# Opening the core of SiH⁺: what happens to the quadruples correction?

**Question.** A calculation on the plasma ion SiH⁺ correlates its 4 valence electrons by configuration interaction with double excitations (CID). How do the Meissner correction and the AQCC energy respond if the electron number, the coupling strength, the functional or the number of ions is changed?

**Student:** The ion has 14 electrons: 14 from Si, one from H, minus one for the charge. So I put $n=14$ into the correction, core frozen or not.

**Lecturer:** Let's see what $n$ counts. Take real wavefunctions and one reference determinant $\Phi_0$ with energy $E_0$. Write $\Psi=\Phi_0+\Psi_c$, where $\Psi_c=\sum_D c_D D$ contains the double excitations. The correlation energy is a sum over spin-orbital pairs,

$$E=\sum_q\varepsilon_q,\qquad \varepsilon_q=\sum_{D\in q}\langle\Phi_0|H|D\rangle c_D .$$

CID requires $\langle D|H-E_0|\Psi\rangle=E\,c_D$. What is missing on the left?

**Student:** The quadruples, which $H$ connects to $D$.

**Lecturer:** Give a quadruple the product of two doubles coefficients. If $D$ excites pair $p$ and $H$ removes the excitation of another pair $q$, the contribution is $\varepsilon_q c_D$. We keep these terms, and ignore exchange terms and clashes between virtual orbitals. Which pairs $q$ qualify?

**Student:** Those sharing no electron with $p$, since no electron can be excited twice. There are $(n-2)(n-3)/2$ of them, out of $n(n-1)/2$.

**Lecturer:** Now let all pairs share $E$ equally. The disjoint ones carry $fE$, with

$$f=\frac{(n-2)(n-3)}{n(n-1)} .$$

Moving that term to the right gives

$$\langle D|H-E_0|\Psi\rangle=g\,E\,c_D,\qquad g=1-f=\frac{4n-6}{n(n-1)} .$$

This is the stationarity condition of the AQCC functional

$$F_g=\frac{\langle\Psi|H-E_0|\Psi\rangle}{1+g\langle\Psi_c|\Psi_c\rangle},$$

whose stationary value is $E$. Setting $g=1$ gives CID back.

**Student:** And the Meissner correction?

**Lecturer:** Insert the CID vector without reoptimising it. Let $c_0$ be the coefficient of $\Phi_0$ in the normalised CID vector, so that $s=\langle\Psi_c|\Psi_c\rangle=(1-c_0^2)/c_0^2$. The numerator is $E_{\rm CID}(1+s)$, hence

$$F_g=E_{\rm CID}\frac{1+s}{1+gs} .$$

To first order in $s$, the change from $E_{\rm CID}$ is

$$\Delta E_{\rm M}=f\,\frac{1-c_0^2}{c_0^2}\,E_{\rm CID} .$$

Now return to your $n=14$. What is $\varepsilon_q$ for a pair containing a frozen electron?

**Student:** Zero. So those pairs cannot take an equal share, and $n$ must count correlated electrons. With the core frozen, $n=4$.

## A model with numbers

**Lecturer:** To get sizes, represent all doubles by one normalised state, with an assumed coupling $V=5$ eV to $\Phi_0$ and an assumed energy $\Delta=20$ eV above it. The energies below belong to this model. With $\Psi=\Phi_0+cD$, stationarity reads $V+\Delta c=gEc$, and $E=Vc$. Therefore $gE^2-\Delta E-V^2=0$, whose lower root is

$$E(g)=-\frac{2V^2}{\Delta+\sqrt{\Delta^2+4gV^2}} .$$

For CID this gives $E=-1.180$ eV, $s=E^2/V^2=0.0557$ and $c_0^2=0.947$.

## Change 1: a larger electron number

**Lecturer:** Hold $V$ and $\Delta$ fixed and raise $n$ from 4 to 14. Reason first.

**Student:** With 4 electrons, a given pair has one disjoint partner among six pairs, so $f=1/6$. With 14, most pairs are disjoint from it. The correction has the sign of $E_{\rm CID}$, so it is negative and gets larger in magnitude. Since $g$ falls, the denominator of $E(g)$ shrinks and AQCC goes down too.

**Lecturer:** Now calculate. The row with 12 electrons keeps the Si 1s pair frozen.

| $n$ | $f$ | $g$ | $\Delta E_{\rm M}$ (meV) | $E_{\rm AQCC}-E_{\rm CID}$ (meV) |
|---|---|---|---|---|
| 4 | 0.167 | 0.833 | −11.0 | −10.6 |
| 12 | 0.682 | 0.318 | −44.8 | −45.7 |
| 14 | 0.725 | 0.275 | −47.7 | −48.9 |

From 4 to 14 electrons the Meissner correction grows by a factor of 4.35. That is also the factor by which your original choice would have overcorrected a frozen-core calculation.

**Student:** Then why do the last two columns differ?

**Lecturer:** The Meissner column keeps the first order in $s$ and the CID vector. The AQCC column solves the equation for $E$ with the new $g$.

**Student:** What if I go down to $n=2$?

**Lecturer:** No disjoint pair is left: $f=0$ and $g=1$. The correction vanishes and AQCC becomes CID.

## Change 2: stronger coupling

**Student:** I still object to Change 1. Opening the core adds doubles, so $V$ won't stay fixed.

**Lecturer:** Then change $V$ separately. Keep $n=4$ and $\Delta$, and raise the coupling to an assumed 5.5 eV. What do you expect?

**Student:** The correction is proportional to $sE_{\rm CID}=E_{\rm CID}^3/V^2$. For small $V$, $E_{\rm CID}\approx-V^2/\Delta$, so its magnitude goes as $V^4$. It should become more negative, by a factor of about 1.46.

**Lecturer:** The sign is right. The square root in the denominator also grows with $V$, so the actual factor must be smaller than the fourth power.

**Student:** The full formula gives 1.42, so the correction goes from −11.0 to −15.5 meV.

**Lecturer:** And your objection is now answered within the model. If opening the core raises $n$ to 14 and $V$ to 5.5 eV together, the two factors multiply, because $f$ depends on $n$ and $sE_{\rm CID}$ on $V$ and $\Delta$. The correction grows by a factor of 6.17. Both changes push it the same way.

## Change 3: ACPF instead of AQCC

**Lecturer:** ACPF uses the same functional with $g=2/n$. It follows if the energy is shared equally by $n/2$ separate electron pairs: all but one of them are disjoint from a given pair, so $f=1-2/n$. Which functional gives the lower energy at $n=4$?

**Student:** The ratio of the two values is

$$\frac{g_{\rm AQCC}}{g_{\rm ACPF}}=\frac{2n-3}{n-1}=2-\frac{1}{n-1} .$$

For $n>2$ it exceeds 1, so ACPF has the smaller $g$ and the lower energy. The ratio rises towards 2, since $g_{\rm AQCC}\to4/n$. So the energies must move further apart at $n=14$.

**Lecturer:** The first conclusion holds. For the second, look at the difference rather than the ratio:

$$g_{\rm AQCC}-g_{\rm ACPF}=\frac{2n-4}{n(n-1)} .$$

**Student:** That is $1/3$ at $n=4$ and 0.132 at $n=14$. So at fixed $V$ and $\Delta$ the energies should come closer.

**Lecturer:** They do. Switching from AQCC to ACPF changes the energy by −22.3 meV at $n=4$ and by −9.79 meV at $n=14$.

The ACPF curve lies below the AQCC curve throughout, but the gap narrows as $n$ grows, while the Meissner correction stays close to AQCC. All three are plotted as changes from $E_{\rm CID}$ against the number of correlated electrons, with $V=5$ eV and $\Delta=20$ eV held fixed; the lines only guide the eye between whole numbers of electrons.

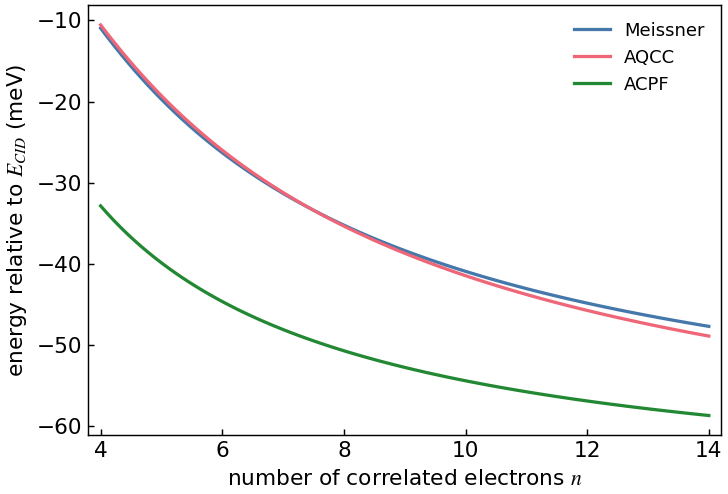

## Change 4: two ions instead of one

**Student:** If AQCC counts all the pairs, surely two distant ions give twice the energy of one.

**Lecturer:** Test it. Take two identical ions with 4 correlated electrons each, so far apart that we set their interaction to zero. Each keeps its own $V$ and $\Delta$. The symmetric combination of their doubles couples to $\Phi_0$ with $\sqrt2\,V$. For $N$ ions, $V^2$ becomes $NV^2$ and $n$ becomes $4N$. With $e=E/N$, the energy equation is

$$(N g_{4N})\,e^2-\Delta e-V^2=0 .$$

The energy per ion stays constant if $Ng_{4N}$ does.

**Student:** For ACPF, $Ng_{4N}=N\cdot2/(4N)=1/2$, which is constant. For AQCC,

$$N g_{4N}=\frac{16N-6}{4(4N-1)},$$

which is $5/6$ for one ion and $13/14$ for two. It increases, so the energy per ion rises. For CID, $Ng=N$ doubles, so the rise should be larger.

**Lecturer:** The calculated rises per ion are 56.6 meV for CID and 6.08 meV for AQCC, against zero for ACPF.

**Student:** So where did equal sharing fail?

**Lecturer:** It assigned energy to pairs with one electron on each ion. Their true share is zero, as it was for the frozen core. The disjoint fraction of the energy is then underestimated, and $g$ is too large.

**Student:** Does the AQCC error per ion grow without limit as I add ions?

**Lecturer:** Take $N\to\infty$. Then $Ng_{4N}\to1$, which is the CID equation for a single ion. The AQCC energy per ion therefore rises towards $E_{\rm CID}$ of one ion, and the total rise approaches 10.6 meV. That is the whole lowering AQCC had gained for one ion at $n=4$.